Worked problem: space-charge-limited hole current in a diamond p⁺–i–p⁺ diode at high field

PROBLEM

An undoped diamond layer of thickness L = 10 µm and area A = 10⁻⁴ cm² lies between two p⁺ contacts at 300 K. The relative permittivity is 5.7 (compiled value at this temperature, Ioffe Institute). The hole velocity follows an assumed model:

v = vs (E/Es)^(1/2) for E < Es, and v = vs for E ≥ Es,

with assumed values vs = 10⁷ cm/s and Es = 10⁵ V/cm.

(a) Derive J(V) for v = c E^p with constant c > 0 and p ≥ 0.
(b) Find the current at V = 20 V.
(c) Find the current at V = 500 V, first for v = vs throughout the layer, then for the full velocity model.
(d) Find the space-charge resistance for v = vs, and the differential resistance of the full model at 500 V.

Conventions and premises: x runs from the injecting (positive) contact at x = 0 to the collecting contact at x = L. E and J are positive along +x, and V is the voltage across the undoped layer. The problem is one-dimensional, steady and isothermal. Holes are the only charge in the layer. Diffusion, traps, generation and recombination are left out. The injecting contact supplies any current demanded, which is expressed by E(0) = 0.

SOLUTION

(a) General power law

With hole charge density ρ, drift gives J = ρv and Poisson's equation gives dE/dx = ρ/ε, where ε = εr ε₀. Eliminating ρ:

J = ε c E^p dE/dx = [ε c/(p+1)] d(E^(p+1))/dx.

J does not depend on x, so integration from E(0) = 0 gives

E(x) = [(p+1) J x/(ε c)]^(1/(p+1)).

A second integration gives the voltage:

V = ∫₀ᴸ E dx = [(p+1)/(p+2)] E(L) L.

Hence the exit field is E(L) = [(p+2)/(p+1)] V/L. Inserting it into J = ε c E(L)^(p+1)/[(p+1)L] yields

J = [ε c/(p+1)] [(p+2)/(p+1)]^(p+1) V^(p+1)/L^(p+2).

Three cases follow:

• p = 1, c = μ (mobility): J = (9/8) ε μ V²/L³, the Mott–Gurney law.
• p = 1/2: J = (2/3)(5/3)^(3/2) ε c V^(3/2)/L^(5/2).
• p = 0, c = vs: J = 2 ε vs V/L².

(b) Current at 20 V

On the square-root branch the exit field would be

E(L) = (5/3) V/L = 3.33 × 10⁴ V/cm.

This is below Es, so the p = 1/2 law holds in the whole layer. With c = vs/Es^(1/2) it becomes

J = J₀ (2/3)(5/3)^(3/2) [V/(Es L)]^(3/2), where J₀ = ε vs Es/L.

The permittivity is ε = 5.05 × 10⁻¹³ A·s/(V·cm), so

J₀ = (5.05 × 10⁻¹³ A·s/(V·cm)) (10⁷ cm/s) (10⁵ V/cm)/(0.00100 cm) = 505 A/cm².

With V/(Es L) = 0.200, the result is J = 64.8 A/cm² and I = JA = 6.48 mA.

(c) Current at 500 V

For v = vs throughout the layer, the p = 0 law gives

J = 2 ε vs V/L² = 2 J₀ V/(Es L) = 5050 A/cm², so I = 505 mA.

In the full model, the exit field reaches Es at V = (3/5) Es L = 60.0 V. The applied voltage is higher, so the layer has two zones. Write j = J/J₀. The p = 1/2 profile reaches Es at

x₁ = 2 ε vs Es/(3J) = 2L/(3j).

Beyond x₁ the velocity is vs and dE/dx = J/(ε vs) = j Es/L, so

E = Es (1/3 + j x/L).

The first zone contributes (3/5) Es x₁ = 2 Es L/(5j) to the voltage. The second contributes Es L [j/2 + 1/3 − 4/(9j)]. Their sum is

V = Es L [j/2 + 1/3 − k/j], with k = 4/9 − 2/5.

Multiplying by j gives a quadratic equation, whose positive root is

j = a + √(a² + 2k), with a = V/(Es L) − 1/3.

Here V/(Es L) = 5.00, which gives j = 9.34. Therefore

J = j J₀ = 4720 A/cm² and I = 472 mA.

The boundary between the zones lies at x₁ = 0.714 µm. The p = 0 law overstates the current of the full model by 7.0 %.

(d) Resistances

For v = vs throughout, V/I is independent of bias:

Rsc = L²/(2 ε vs A)
= (0.00100 cm)²/[2 (5.05 × 10⁻¹³ A·s/(V·cm)) (10⁷ cm/s) (10⁻⁴ cm²)]
= 991 Ω.

For the full model, differentiating V(j) with I = j J₀ A gives

dV/dI = Rsc (1 + 2k/j²) = 992 Ω.

As j grows, the differential resistance tends to Rsc and the current–voltage curve approaches the line V = Rsc I + Es L/3. The voltage offset of this line is 33.3 V. The slope of a measured high-bias curve therefore yields vs within this model if ε, L and A are known, while the ratio V/I still contains the offset.

The full-model curve bends upward at low voltage and then closes in on the high-bias line V = Rsc I + Es L/3, which runs parallel to the result for v = vs throughout. Plotted is J/J₀ against V/(Es L), so the curves do not depend on the particular values of L, εr, vs and Es. The vertical mark at V/(Es L) = 3/5 shows where the exit field reaches Es and the second zone appears.

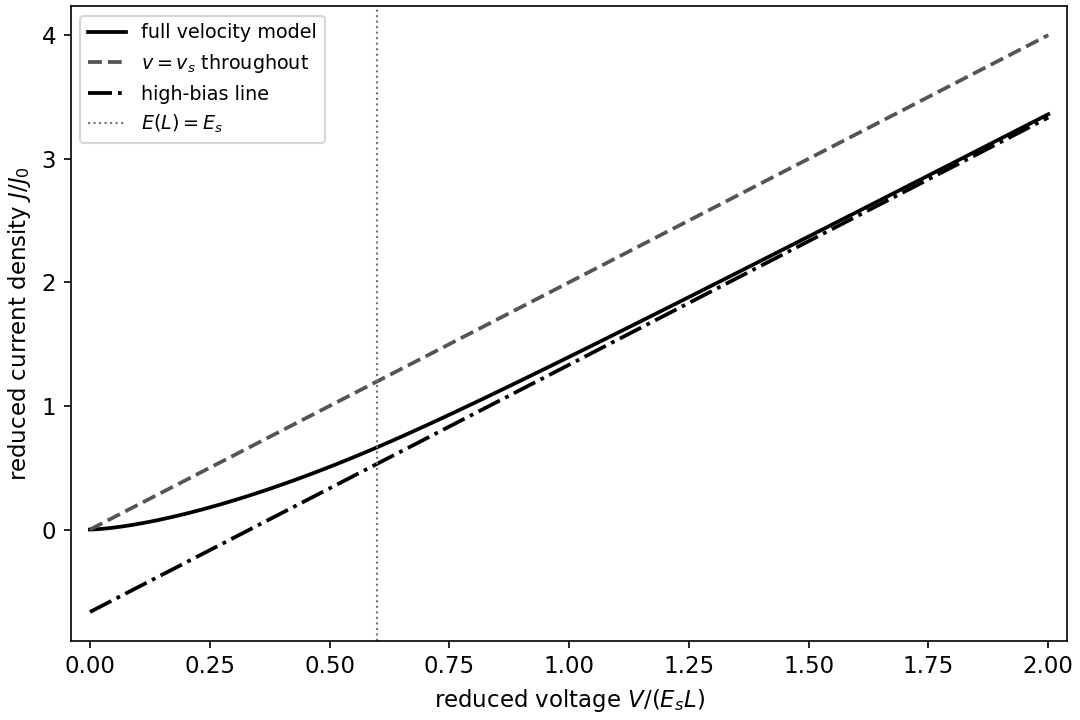

